# Plan: finding the best stripe period for narrower stripes

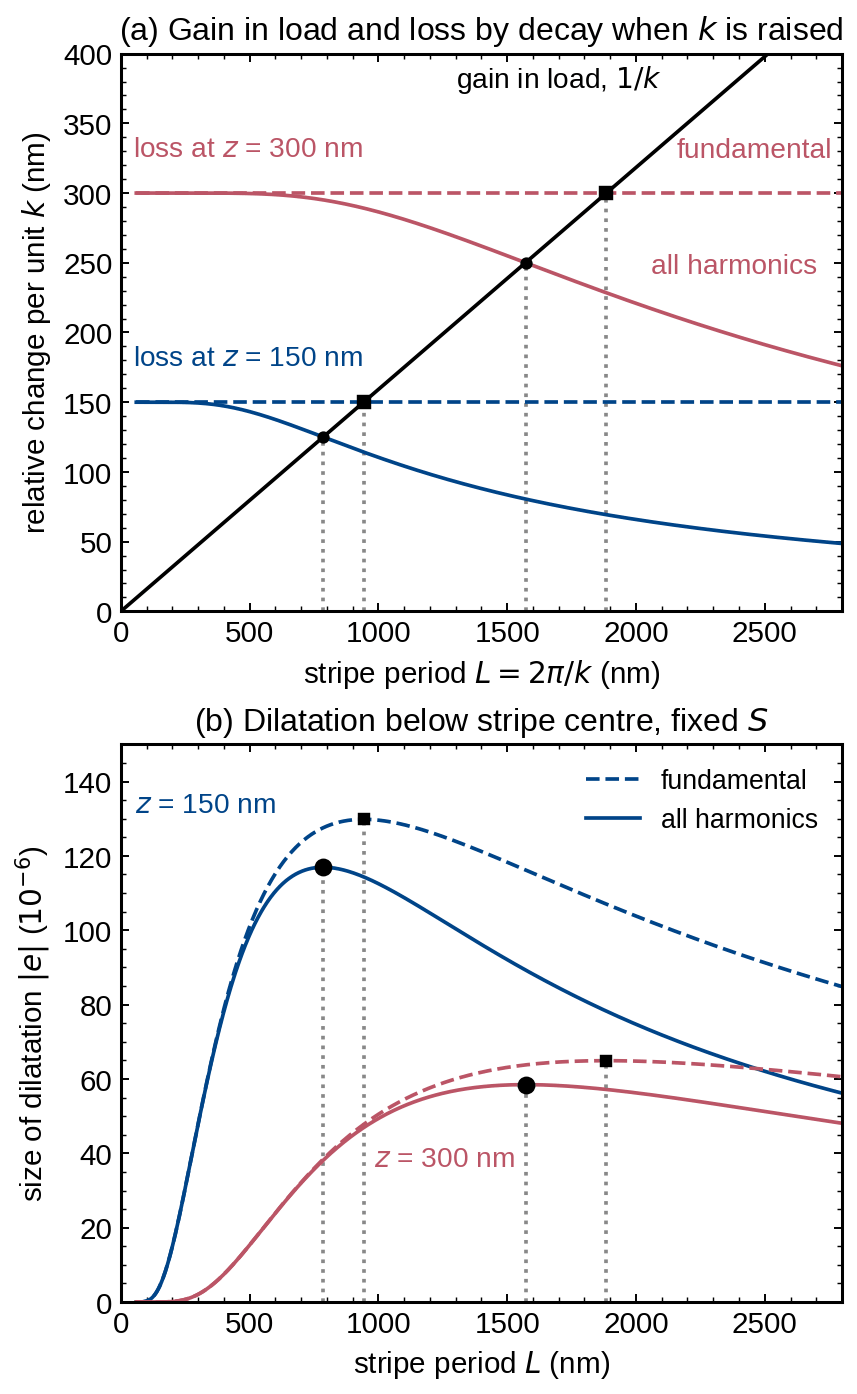

**Question.** Stressed film stripes on silicon change the volume of the crystal beneath them. Which period $L$ gives the largest fractional volume change $|e|$ (the dilatation) at a chosen depth $z$ below the stripe centre? The figure answers this for stripes of width $w=L/2$, using an elastic model with a thin film on an isotropic substrate. The next calculation should answer it for $f=w/L=1/4$, with the film force per length $S$ held fixed.

## Search for the crossing, not the summit

In panel (b), follow the solid salmon curve from 1400 to 1750 nm. It stays within about 1% of its maximum, so small errors in $|e|$ could move the apparent summit a long way.

Now follow the same interval in panel (a). At its left end the black line lies about 40 nm below the solid salmon curve; at its right end it lies about 40 nm above. The summit has become a clear change of sign.

The two panels are linked by a logarithmic derivative. With $k=2\pi/L$, the dilatation is a load factor $k$ times a depth factor. Raising $k$ increases the load at the relative rate $1/k$ and strengthens the decay at a rate we call the loss. Where the two are equal, $|e|$ is at its maximum. The program therefore needs only the sign of gain minus loss, and bisection can do the rest.

## What the program evaluates

The load is a sum of harmonics $n=1,2,3,\dots$, and each one decays as $e^{-nkz}$. Below the stripe centre their weights are $a_n=\sin(n\pi f)$. With $s=kz$,

$$\frac{\text{loss}}{z}=\frac{\sum_{n=1}^{N} n\,a_n e^{-ns}}{\sum_{n=1}^{N} a_n e^{-ns}} .$$

This is a mean harmonic number, but its weights may be negative. For $f=1/2$ the even weights vanish and the third is negative, which pulls the mean below 1. That is why the solid curves in panel (a) sink beneath their dashed lines.

## What the settings do

**Depth $z$** only sets the scale. Compare the periods at the two circles in panel (a), then those at the two squares: each pair shows the same ratio as the depths. One run in the variable $s$ therefore covers every depth.

**Cutoff $N$** decides which physics is included. $N=1$ gives the squares; $N\to\infty$ gives the circles. The approach is not one-sided. For $f=1/2$ and $N=3$, the crossing condition is

$$s-1=(3s-1)e^{-2s},$$

with the root $s\approx1.23$. At $z=150$ nm this means $L\approx766$ nm, to the left of the lower circle. $N=5$ brings the result back to about 3 nm on the circle's other side.

The cutoff matters most at long periods, where $s$ is small and the harmonics fade slowly. In the numerator, the first omitted term is of order $(N+1)e^{-Ns}$ relative to the fundamental. At $s=0.5$ this is about $10^{-3}$ for $N=20$ and $10^{-7}$ for $N=40$. Use $N=40$.

**Width fraction $f$** sets the signs of the weights, and so the direction in which the optimum moves. This is the setting to explore.

## A forecast before the run

For $f=1/4$, the first three weights, divided by $a_1$, are $1,\sqrt2,1$. All are positive, so the higher harmonics now reinforce the fundamental and raise the mean harmonic number.

Test this at the lower square, where $s=1$. Summing the series gives a loss of about $1.41z$, or 211 nm, while the black line there gives a gain of only 150 nm. Loss still wins, so $k$ must be lowered. The new optimum must lie to the right of the square, whereas the circle for half-width stripes lies to its left.

The reason is that the higher harmonics die out faster with depth. When they oppose the fundamental, a shorter period usefully suppresses them. When they help, a longer period preserves their contribution.

## The run

1. **Check the code.** Set $f=1/2$ and $z=150$ nm. With $N=1$ the program must return the period at the lower square; with $N=40$, that at the lower circle.
2. **Find the new crossing.** Set $f=1/4$ and bracket the root between $L=2\pi z$ and $4\pi z$, that is, 942 and 1885 nm. Confirm that gain minus loss is negative at the first end and positive at the second. Ten halvings reduce the interval to below 1 nm.
3. **Measure the cost of the old rule.** Evaluate $|e|$ for $f=1/4$ at the new optimum and at the period of the lower circle. Their ratio tells whether a separate mask design is worthwhile.
4. **Replace the decay law before designing for real silicon.** Cubic elasticity changes each harmonic's depth profile. For (001) silicon with the period along [110], the half-width optimum is $4.7z$, against $5.2z$ in the isotropic model. Reproduce that value first, then repeat step 2. Keep the film thin enough that its own relaxation remains negligible.